\section*{Closed MP2-F12 pair energy by block elimination}

An MP2-F12 pair function has two parts: products of virtual orbitals with amplitudes $t$, and explicitly correlated functions, the geminals, with amplitudes $c$. The pair energy is the minimum of a quadratic function of both sets. Its $t$ block is diagonal, so $t$ can be eliminated in closed form, and what remains is a linear system with one row per geminal. We derive that system and its energy, prove that the solution is the unique minimum, and work through a model of the three singlet pairs of Be.

\subsection*{1. Conventions and premises}

We use atomic units, real functions and a nonrelativistic Hamiltonian. A finite orthonormal orbital basis $\varphi_p$ is split into occupied orbitals $i,j,k,l,m,n$ and virtual orbitals $a,b$. The projectors onto these two sets are $\hat P_{\mathrm o}$ and $\hat P_{\mathrm v}$. With the Fock operator $\hat f$ and the orbital energies $e_p$ we define
\begin{equation}
\hat F=\hat f(1)+\hat f(2),\qquad e_{ij}=e_i+e_j,\qquad \hat K=\hat F-e_{ij}.
\end{equation}
In a product of one-electron functions the first factor belongs to electron 1. The normalised spatial pair functions are
\begin{equation}
\Phi_{pq}=N_{pq}\,(\varphi_p\varphi_q+\sigma\,\varphi_q\varphi_p),\qquad
N_{pq}=\frac{1}{\sqrt{2(1+\delta_{pq})}},
\label{eq:pairs}
\end{equation}
with $\sigma=+1$ and $p\le q$ for singlets, and $\sigma=-1$ and $p<q$ for triplets. Sums over pair labels run over these ranges. We treat one occupied pair $ij$ and one value of $\sigma$ at a time. A two-electron function $u$ is called strongly orthogonal if $\hat\Pi u=u$, where
\begin{equation}
\hat\Pi=[1-\hat P_{\mathrm o}(1)]\,[1-\hat P_{\mathrm o}(2)].
\end{equation}

The results hold under five premises.
\begin{description}
\item[P1.] The reference is a closed-shell Hartree--Fock determinant with canonical orbitals, so that $\langle\varphi_p|\hat f|\varphi_q\rangle=e_p\delta_{pq}$ within the orbital basis.
\item[P2.] The occupied orbitals are eigenfunctions of $\hat f$ in the complete one-electron space (the generalised Brillouin condition). No such assumption is made for the virtual orbitals.
\item[P3.] There is a number $\lambda$, larger than every occupied orbital energy, such that $\langle\psi|\hat f|\psi\rangle\ge\lambda\langle\psi|\psi\rangle$ for every $\psi$ orthogonal to the occupied orbitals.
\item[P4.] The second-order M{\o}ller--Plesset energy is the sum of the singlet pair energies plus three times the sum of the triplet pair energies. In the complete space each pair energy $E_{ij}^{\infty}$ follows from the strongly orthogonal solution $u^\infty$ of the first-order pair equation:
\begin{equation}
\hat K u^\infty=-\hat\Pi\,r_{12}^{-1}\Phi_{ij},\qquad
E_{ij}^{\infty}=\langle u^\infty|r_{12}^{-1}|\Phi_{ij}\rangle .
\label{eq:first}
\end{equation}
\item[P5.] The geminals defined in Section 3 are linearly independent, and they and the orbitals have finite kinetic energy.
\end{description}
By P2, $\hat K$ commutes with $\hat\Pi$, so both sides of the pair equation are strongly orthogonal.

\subsection*{2. The pair energy as a minimum}

In a strongly orthogonal function both electrons lie outside the occupied space. Applying P3 to each electron gives
\begin{equation}
\langle u|\hat K|u\rangle\ge\Delta_{ij}\langle u|u\rangle,\qquad
\Delta_{ij}=2\lambda-e_{ij}>0 .
\label{eq:gap}
\end{equation}
For such functions we define the Hylleraas pair functional
\begin{equation}
J[u]=\langle u|\hat K|u\rangle+2\langle u|r_{12}^{-1}|\Phi_{ij}\rangle .
\label{eq:hyl}
\end{equation}
Projecting Eq.~\eqref{eq:first} onto any strongly orthogonal $v$ gives $\langle v|\hat K|u^\infty\rangle=-\langle v|r_{12}^{-1}|\Phi_{ij}\rangle$. Now put $u=u^\infty+\eta$ in Eq.~\eqref{eq:hyl}. The choice $v=\eta$ shows that the terms linear in $\eta$ cancel. The choice $v=u^\infty$ shows that the terms without $\eta$ add up to $-E_{ij}^\infty+2E_{ij}^\infty$. Hence
\begin{equation}
J[u]=E_{ij}^{\infty}+\langle\eta|\hat K|\eta\rangle\ge E_{ij}^{\infty},
\label{eq:upper}
\end{equation}
where the inequality is Eq.~\eqref{eq:gap}. We define the MP2-F12 pair energy $E_{ij}$ as the minimum of $J$ over the trial functions of the next section.

\subsection*{3. The trial function}

The products of two virtual orbitals lie inside the range of $\hat\Pi$. Removing them leaves another orthogonal projector,
\begin{equation}
\hat Q=\hat\Pi-\hat P_{\mathrm v}(1)\hat P_{\mathrm v}(2),\qquad
\hat Q^2=\hat Q,\qquad \hat\Pi\hat Q=\hat Q,\qquad \hat Q\,\Phi_{ab}=0 .
\label{eq:Q}
\end{equation}
Let $w(r_{12})$ be a smooth correlation factor normalised to $w'(0)=1$, such as $w=-\gamma^{-1}\exp(-\gamma r_{12})$ with $\gamma>0$. Each occupied pair $kl$ of the given spin generates one geminal,
\begin{equation}
\chi_{kl}=\hat Q\,w\,\Phi_{kl}.
\end{equation}
The trial function for the pair $ij$ is
\begin{equation}
u=\sum_{ab}t_{ab}\,\Phi_{ab}+\sum_{kl}c_{kl}\,\chi_{kl}.
\label{eq:ansatz}
\end{equation}
By Eq.~\eqref{eq:Q} it is strongly orthogonal for any amplitudes, and its two parts are orthogonal to each other:
\begin{equation}
\langle\chi_{kl}|\Phi_{ab}\rangle=\langle\Phi_{kl}|w\,\hat Q|\Phi_{ab}\rangle=0 .
\label{eq:orth}
\end{equation}
The amplitudes are collected in column vectors $t$ and $c$. They belong to the pair $ij$, whose label we suppress.

\subsection*{4. The blocks of the functional}

\paragraph{Virtual block.} By P1 the functions $\Phi_{ab}$ are orthonormal and $\hat K$ is diagonal among them:
\begin{equation}
\langle\Phi_{ab}|\hat K|\Phi_{a'b'}\rangle=D_{ab}\,\delta_{aa'}\delta_{bb'},\qquad
D_{ab}=e_a+e_b-e_{ij}.
\end{equation}
We write $D$ for this diagonal matrix. Equation~\eqref{eq:gap} with $u=\Phi_{ab}$ gives $D_{ab}\ge\Delta_{ij}>0$, so $D$ is positive definite and invertible. The source term of this block is
\begin{equation}
g_{ab}=\langle\Phi_{ab}|r_{12}^{-1}|\Phi_{ij}\rangle
=\frac{\langle ab|r_{12}^{-1}|ij\rangle+\sigma\langle ab|r_{12}^{-1}|ji\rangle}
{\sqrt{(1+\delta_{ab})(1+\delta_{ij})}} ,
\end{equation}
where $|ij\rangle$ stands for the plain product $\varphi_i\varphi_j$. The second form follows from Eq.~\eqref{eq:pairs}, because the four integrals are equal in twos under exchange of the electrons.

\paragraph{Geminal block.} The geminals are not assumed orthonormal, so their overlap matrix $X$ appears beside the Fock matrix $B$ and the source vector $V$:
\begin{align}
X_{kl,mn}&=\langle\chi_{kl}|\chi_{mn}\rangle=\langle\Phi_{kl}|w\,\hat Q\,w|\Phi_{mn}\rangle,\\
B_{kl,mn}&=\langle\chi_{kl}|\hat F|\chi_{mn}\rangle=\langle\Phi_{kl}|w\,\hat Q\hat F\hat Q\,w|\Phi_{mn}\rangle,\\
V_{kl}&=\langle\chi_{kl}|r_{12}^{-1}|\Phi_{ij}\rangle=\langle\Phi_{kl}|w\,\hat Q\,r_{12}^{-1}|\Phi_{ij}\rangle .
\end{align}
The matrix of $\hat K$ among the geminals is $B-e_{ij}X$. Both $B$ and $X$ are symmetric, and $X$ is positive definite by P5.

\paragraph{Coupling block.} Equation~\eqref{eq:orth} removes the term in $e_{ij}$ from the mixed matrix element:
\begin{equation}
C_{kl,ab}=\langle\chi_{kl}|\hat K|\Phi_{ab}\rangle=\langle\Phi_{kl}|w\,\hat Q\hat F|\Phi_{ab}\rangle .
\end{equation}
The rows of $C$ are labelled by geminals and its columns by virtual pairs. To evaluate it, use P1 to split the action of the Fock operator on a virtual orbital:
\begin{equation}
\hat f\varphi_a=e_a\varphi_a+\rho_a,\qquad
\rho_a=(1-\hat P_{\mathrm o}-\hat P_{\mathrm v})\,\hat f\varphi_a .
\end{equation}
Then $\hat F\varphi_a\varphi_b=(e_a+e_b)\varphi_a\varphi_b+\rho_a\varphi_b+\varphi_a\rho_b$. The projector $\hat Q$ annihilates the first term. It leaves the other two unchanged, since each has no occupied factor and has one factor outside the virtual space. Therefore
\begin{equation}
C_{kl,ab}=N_{ab}\,\big\langle\Phi_{kl}\big|\,w\,\big|\rho_a\varphi_b+\varphi_a\rho_b
+\sigma(\rho_b\varphi_a+\varphi_b\rho_a)\big\rangle .
\label{eq:Crho}
\end{equation}
The two orthogonal parts of the trial function are thus coupled through the components of $\hat f\varphi_a$ that lie outside the orbital basis.

\paragraph{Assembled functional.} Inserting Eq.~\eqref{eq:ansatz} into Eq.~\eqref{eq:hyl} gives
\begin{equation}
J(t,c)=t^{T}Dt+2\,t^{T}C^{T}c+c^{T}(B-e_{ij}X)\,c+2\left(t^{T}g+c^{T}V\right).
\label{eq:J}
\end{equation}
The matrices $B$, $X$ and $C$ are shared by all pairs of one spin, while $D$, $g$ and $V$ depend on $ij$. Setting the gradients with respect to $t$ and $c$ to zero gives
\begin{equation}
\begin{pmatrix}D&C^{T}\\ C&B-e_{ij}X\end{pmatrix}
\begin{pmatrix}t\\ c\end{pmatrix}
=-\begin{pmatrix}g\\ V\end{pmatrix}.
\label{eq:block}
\end{equation}

\subsection*{5. Eliminating the virtual amplitudes}

Hold $c$ fixed and put $s=g+C^{T}c$. The terms of Eq.~\eqref{eq:J} that contain $t$ are $t^{T}Dt+2t^{T}s$. Since $D$ is symmetric and invertible, we can complete the square:
\begin{equation}
t^{T}Dt+2\,t^{T}s=(t+D^{-1}s)^{T}D\,(t+D^{-1}s)-s^{T}D^{-1}s .
\label{eq:square}
\end{equation}
Because $D$ is positive definite, the first term on the right is nonnegative and vanishes at the single point
\begin{equation}
t(c)=-D^{-1}(g+C^{T}c).
\label{eq:t}
\end{equation}
This is the solution of the first row of Eq.~\eqref{eq:block}, and it takes one division per virtual pair. The last term of Eq.~\eqref{eq:square} expands as
\begin{equation}
s^{T}D^{-1}s=g^{T}D^{-1}g+2\,c^{T}CD^{-1}g+c^{T}CD^{-1}C^{T}c ,
\end{equation}
where the two cross terms are equal because each is a scalar and the transpose of the other. We subtract this from the remaining terms of Eq.~\eqref{eq:J}, which are $c^{T}(B-e_{ij}X)c+2c^{T}V$, and collect powers of $c$. The coefficients of the linear and quadratic terms define
\begin{align}
\tilde V&=V-CD^{-1}g,\label{eq:Vt}\\
\tilde B&=B-e_{ij}X-CD^{-1}C^{T}.\label{eq:Bt}
\end{align}
The symmetric matrix $\tilde B$ is the Schur complement of $D$ in the matrix of Eq.~\eqref{eq:block}. For all $t$ and $c$ the functional now reads
\begin{equation}
J(t,c)=[t-t(c)]^{T}D\,[t-t(c)]-g^{T}D^{-1}g+2\,c^{T}\tilde V+c^{T}\tilde Bc .
\label{eq:reduced}
\end{equation}

\subsection*{6. The reduced matrix is positive definite}

To minimise over $c$ we need the sign of $c^{T}\tilde Bc$. For the trial function \eqref{eq:ansatz}, Eq.~\eqref{eq:orth} gives $\langle u|u\rangle=t^{T}t+c^{T}Xc$. The bound \eqref{eq:gap} therefore becomes
\begin{equation}
t^{T}Dt+2\,t^{T}C^{T}c+c^{T}(B-e_{ij}X)\,c\ge\Delta_{ij}\,(t^{T}t+c^{T}Xc)
\label{eq:matgap}
\end{equation}
for all $t$ and $c$. Choose $t=-D^{-1}C^{T}c$. The first two terms on the left become $c^{T}CD^{-1}C^{T}c$ and $-2c^{T}CD^{-1}C^{T}c$, so the left side equals $c^{T}\tilde Bc$. Dropping the nonnegative term $\Delta_{ij}t^{T}t$ on the right leaves
\begin{equation}
c^{T}\tilde Bc\ge\Delta_{ij}\,c^{T}Xc>0\qquad\text{for }c\ne0 .
\label{eq:pos}
\end{equation}
Hence $\tilde B$ is positive definite and invertible. Every eigenvalue $\beta$ of the generalised problem $\tilde By=\beta Xy$ satisfies $\beta\ge\Delta_{ij}$, so a smaller eigenvalue shows that the matrices at hand violate a premise.

\subsection*{7. The closed pair energy}

We can now complete the square in $c$ as well:
\begin{equation}
c^{T}\tilde Bc+2\,c^{T}\tilde V
=(c+\tilde B^{-1}\tilde V)^{T}\tilde B\,(c+\tilde B^{-1}\tilde V)-\tilde V^{T}\tilde B^{-1}\tilde V .
\end{equation}
Both squares have positive definite matrices, so $J$ has a unique minimum, reached where both vanish. The minimising amplitudes are
\begin{equation}
c^{\star}=-\tilde B^{-1}\tilde V,\qquad
t^{\star}=-D^{-1}(g+C^{T}c^{\star}),
\label{eq:amps}
\end{equation}
and the pair energy is
\begin{equation}
\boxed{\,E_{ij}=-g^{T}D^{-1}g-\tilde V^{T}\tilde B^{-1}\tilde V\,}
\label{eq:E}
\end{equation}
with $\tilde V$ and $\tilde B$ from Eqs.~\eqref{eq:Vt} and \eqref{eq:Bt}. The first term,
\begin{equation}
E_{ij}^{\mathrm{conv}}=-g^{T}D^{-1}g=-\sum_{ab}\frac{g_{ab}^{2}}{e_a+e_b-e_{ij}},
\end{equation}
is the minimum of Eq.~\eqref{eq:reduced} at $c=0$, which is the conventional MP2 pair energy in the same orbital basis. The second term is the F12 correction $\delta E_{ij}=-\tilde V^{T}\tilde B^{-1}\tilde V$. The linear system that remains to be solved has the dimension of the geminal block, whatever the number of virtual orbitals.

\subsection*{8. Consequences}

\paragraph{Bounds.} The inverse of a positive definite matrix is positive definite, so $\delta E_{ij}$ is negative unless $\tilde V=0$, in which case it vanishes. Together with Eq.~\eqref{eq:upper} this gives
\begin{equation}
E_{ij}^{\infty}\le E_{ij}\le E_{ij}^{\mathrm{conv}} .
\end{equation}

\paragraph{Errors in the amplitudes.} Keeping both squares, we have for arbitrary amplitudes
\begin{equation}
J(t,c)=E_{ij}+[t-t(c)]^{T}D\,[t-t(c)]+(c-c^{\star})^{T}\tilde B\,(c-c^{\star}).
\label{eq:excess}
\end{equation}
An error in the amplitudes therefore raises $J$ by an amount quadratic in that error.

\paragraph{Linear form.} Multiplying Eq.~\eqref{eq:block} from the left by the transposed solution vector shows that the quadratic terms of Eq.~\eqref{eq:J} sum to $-g^{T}t^{\star}-V^{T}c^{\star}$ at the minimum. Adding the linear terms gives
\begin{equation}
E_{ij}=g^{T}t^{\star}+V^{T}c^{\star}.
\label{eq:linear}
\end{equation}
This form contains $V$ rather than $\tilde V$, and it can be evaluated from a direct solution of Eq.~\eqref{eq:block} without any elimination.

\paragraph{Meaning of the reduced quantities.} Define modified geminals
\begin{equation}
\tilde\chi_{kl}=\chi_{kl}-\sum_{ab}\frac{C_{kl,ab}}{D_{ab}}\,\Phi_{ab}.
\end{equation}
They satisfy $\langle\Phi_{ab}|\hat K|\tilde\chi_{kl}\rangle=C_{kl,ab}-C_{kl,ab}=0$. Inserting the definitions of Section 4 gives $\langle\tilde\chi_{kl}|\hat K|\tilde\chi_{mn}\rangle=\tilde B_{kl,mn}$ and $\langle\tilde\chi_{kl}|r_{12}^{-1}|\Phi_{ij}\rangle=\tilde V_{kl}$. Block elimination is thus an orthogonalisation of the geminals against the virtual pairs in the scalar product $\langle\cdot|\hat K|\cdot\rangle$, and the two terms of Eq.~\eqref{eq:E} are the separate minima in the two decoupled subspaces.

\paragraph{Vanishing coupling.} If the virtual orbitals are also eigenfunctions of $\hat f$ (the extended Brillouin condition), every $\rho_a$ vanishes and Eq.~\eqref{eq:Crho} gives $C=0$. Equation~\eqref{eq:E} then reduces to
\begin{equation}
E_{ij}^{C=0}=-g^{T}D^{-1}g-V^{T}(B-e_{ij}X)^{-1}V .
\label{eq:noC}
\end{equation}
Deleting a nonzero $C$ changes the functional itself, so Eq.~\eqref{eq:excess} does not order $E_{ij}^{C=0}$ and $E_{ij}$. Section 9 shows that their difference can have either sign.

\paragraph{Amplitudes fixed by the singlet cusp.} Let the two electrons meet at a point $\mathbf R$ away from the nuclei, where the orbitals are taken to be smooth. Averaged over the directions of $\mathbf r_{12}$, the pair function contains a term $\kappa(\mathbf R)\,r_{12}$. The kinetic energy of relative motion is $-\nabla^2_{\mathbf r_{12}}$, and it turns this term into $-2\kappa/r_{12}$. Matching the singular term $-\Phi_{ij}/r_{12}$ on the right of Eq.~\eqref{eq:first} requires $\kappa=\tfrac12\Phi_{ij}(\mathbf R,\mathbf R)$.

In the trial function, the virtual products and the terms that $\hat Q$ subtracts from $w\Phi_{kl}$ are finite sums of products of one-electron functions, which contribute no such term. With $w'(0)=1$ we find $\kappa=\sum_{kl}c_{kl}\Phi_{kl}(\mathbf R,\mathbf R)$. The cusp condition is therefore met by $c^{0}_{kl}=\tfrac12\delta_{ki}\delta_{lj}$. Putting $c=c^{0}$ and $t=t(c^{0})$ in Eq.~\eqref{eq:reduced} gives
\begin{equation}
E_{ij}^{\mathrm{fix}}=E_{ij}^{\mathrm{conv}}+\tilde V_{ij}+\tfrac14\tilde B_{ij,ij},
\label{eq:fix}
\end{equation}
and Eq.~\eqref{eq:excess} shows that
\begin{equation}
E_{ij}^{\mathrm{fix}}-E_{ij}=(c^{0}-c^{\star})^{T}\tilde B\,(c^{0}-c^{\star})\ge0 .
\label{eq:fixgap}
\end{equation}

\subsection*{9. Numerical illustration: a model of the Be singlet pairs}

The model has two doubly occupied $s$ orbitals, the inner $\varphi_1$ and the outer $\varphi_2$. They form the singlet pairs $11$, $12$ and $22$, so the geminal block is $3\times3$. We order its rows and columns in this way.

The virtual space of the model consists of one $s$ orbital and one $p$ shell, which form ten singlet functions. The occupied pairs and the geminals are rotationally invariant, and $\hat K$ and $r_{12}^{-1}$ commute with rotations. Virtual pairs with nonzero total angular momentum therefore have zero entries in $g$ and $C$, and zero amplitudes by Eq.~\eqref{eq:t}. Two functions remain:
\begin{equation}
\Phi_{ss},\qquad \Phi_{pp}=(\Phi_{xx}+\Phi_{yy}+\Phi_{zz})/\sqrt3 .
\end{equation}
The second combines functions of equal orbital energy, so $D$ stays diagonal, and $C$ is a $3\times2$ matrix.

All orbital energies and matrix elements below are assumed round parameters in atomic units, and the results are those of this model, not of the Be atom. We assume $e_1=-4.7$, $e_2=-0.3$, $e_s=0.4$, $e_p=0.1$ and $\lambda=0$. The assumed shared matrices are
\begin{equation}
X=\begin{pmatrix}0.005&0.0005&0.0001\\ 0.0005&0.001&0.0003\\ 0.0001&0.0003&0.006\end{pmatrix},\qquad
B=\begin{pmatrix}0.09&0.006&0.001\\ 0.006&0.008&0.002\\ 0.001&0.002&0.028\end{pmatrix},
\end{equation}
\begin{equation}
C=\begin{pmatrix}-0.02&-0.01\\ 0.005&-0.004\\ -0.004&0.01\end{pmatrix}.
\end{equation}
The assumed source vectors are:
\begin{center}
\begin{tabular}{c|cc|ccc}
$ij$ & $g_{ss}$ & $g_{pp}$ & $V_{11}$ & $V_{12}$ & $V_{22}$\\ \hline
11 & $0.06$ & $0.04$ & $-0.07$ & $-0.005$ & $-0.001$\\
12 & $0.02$ & $0.01$ & $-0.004$ & $-0.006$ & $-0.001$\\
22 & $0.03$ & $0.12$ & $-0.001$ & $-0.002$ & $-0.016$
\end{tabular}
\end{center}
The smallest eigenvalue of $X$ is $0.00092$, which is positive as P5 requires. The smallest eigenvalue of $\hat F$ in the space of the five basis functions, with their overlap included, is $0.193$. It exceeds $2\lambda$, so Eq.~\eqref{eq:matgap} holds for all three pairs.

\paragraph{The pair 22 step by step.} Here $e_{ij}=-0.6$, and the denominators are $D_{ss}=1.4$ and $D_{pp}=0.8$. They give $E_{22}^{\mathrm{conv}}=-0.018643$. Equations~\eqref{eq:Vt} and \eqref{eq:Bt} give
\begin{equation}
\tilde V=\begin{pmatrix}0.000929\\ -0.001507\\ -0.017414\end{pmatrix},\qquad
\tilde B=\begin{pmatrix}
0.092589&0.006321&0.001128\\
0.006321&0.008562&0.002244\\
0.001128&0.002244&0.031464
\end{pmatrix}.
\end{equation}
The smallest generalised eigenvalue is $\beta=5.22$, above $\Delta_{22}=0.6$ as Eq.~\eqref{eq:pos} requires. Solving the $3\times3$ system and substituting back according to Eq.~\eqref{eq:amps} yields
\begin{equation}
c^{\star}=\begin{pmatrix}-0.0199\\ 0.0463\\ 0.5509\end{pmatrix},\qquad
t^{\star}=\begin{pmatrix}-0.0203\\ -0.1569\end{pmatrix}.
\end{equation}
The F12 correction is $\delta E_{22}=\tilde V^{T}c^{\star}=-0.009682$, and the pair energy is $E_{22}=-0.028324$. A direct solution of the $5\times5$ system \eqref{eq:block}, inserted into Eq.~\eqref{eq:linear}, gives the same value, $-0.028324$.

\paragraph{All three pairs.} The table lists the energies in hartree from Eqs.~\eqref{eq:E}, \eqref{eq:fix} and \eqref{eq:noC}, together with the amplitude of each pair's own geminal.
\begin{center}
\begin{tabular}{c|ccc|cc|c}
$ij$ & $E^{\mathrm{conv}}_{ij}$ & $\delta E_{ij}$ & $E_{ij}$ & $E^{\mathrm{fix}}_{ij}$ & $E^{C=0}_{ij}$ & $c^{\star}_{ij}$\\ \hline
11 & $-0.000520$ & $-0.035629$ & $-0.036149$ & $-0.036123$ & $-0.036299$ & $0.512$\\
12 & $-0.000088$ & $-0.002786$ & $-0.002875$ & $-0.002850$ & $-0.002864$ & $0.466$\\
22 & $-0.018643$ & $-0.009682$ & $-0.028324$ & $-0.028191$ & $-0.026840$ & $0.551$\\ \hline
sum & $-0.019251$ & $-0.048097$ & $-0.067348$ & $-0.067164$ & $-0.066003$ &
\end{tabular}
\end{center}
Each F12 correction is negative. Each fixed-amplitude energy lies above the optimised one, in agreement with Eq.~\eqref{eq:fixgap}, and the three excesses add up to $0.000184$ hartree. Deleting $C$ lowers the energy of the pair 11 by $0.000151$ hartree and raises that of the pair 22 by $0.001485$ hartree, so for nonzero coupling Eq.~\eqref{eq:noC} is neither an upper nor a lower bound to the pair energy \eqref{eq:E}.

A shallow minimum close to the cusp value $c_{22}=\tfrac12$ marks both curves in the figure, which shows $J(t(c),c)$ of the pair 22 against $c_{22}$ at $c_{11}=c_{12}=0$, with and without $C$. Both start from $E_{22}^{\mathrm{conv}}$, and the curve with coupling passes through $E_{22}^{\mathrm{fix}}$ at the cusp value and comes within $0.000043$ hartree of $E_{22}$, the remainder being due to the other two geminals. For this pair, fixing the amplitude changes the energy much less than deleting the coupling does.

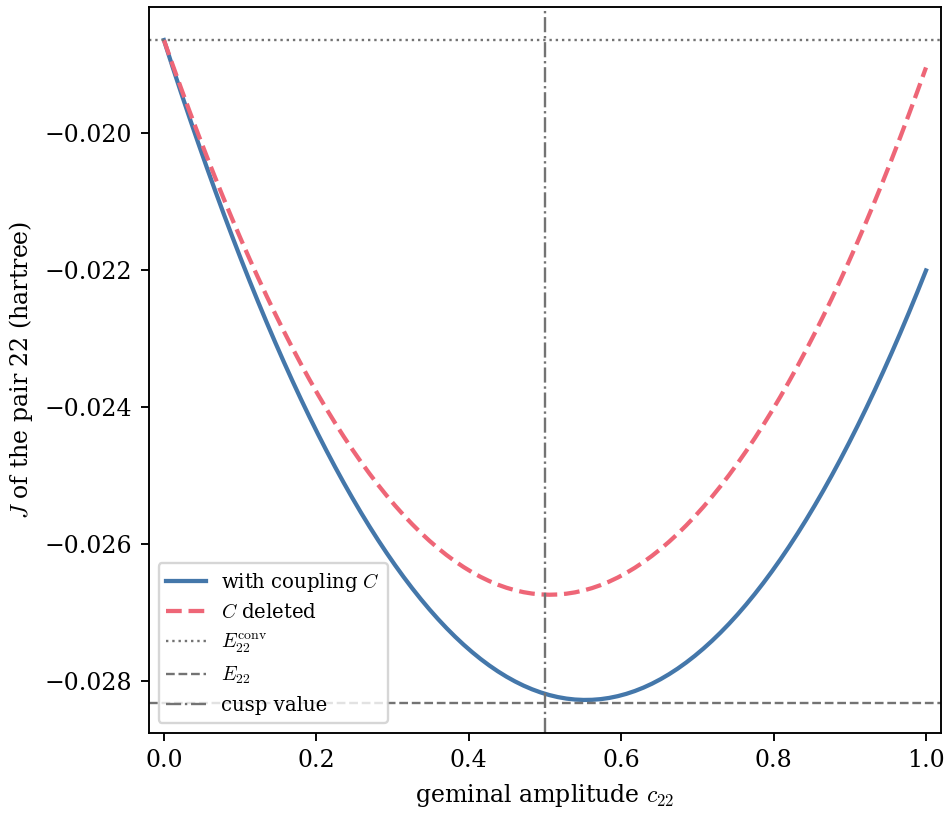

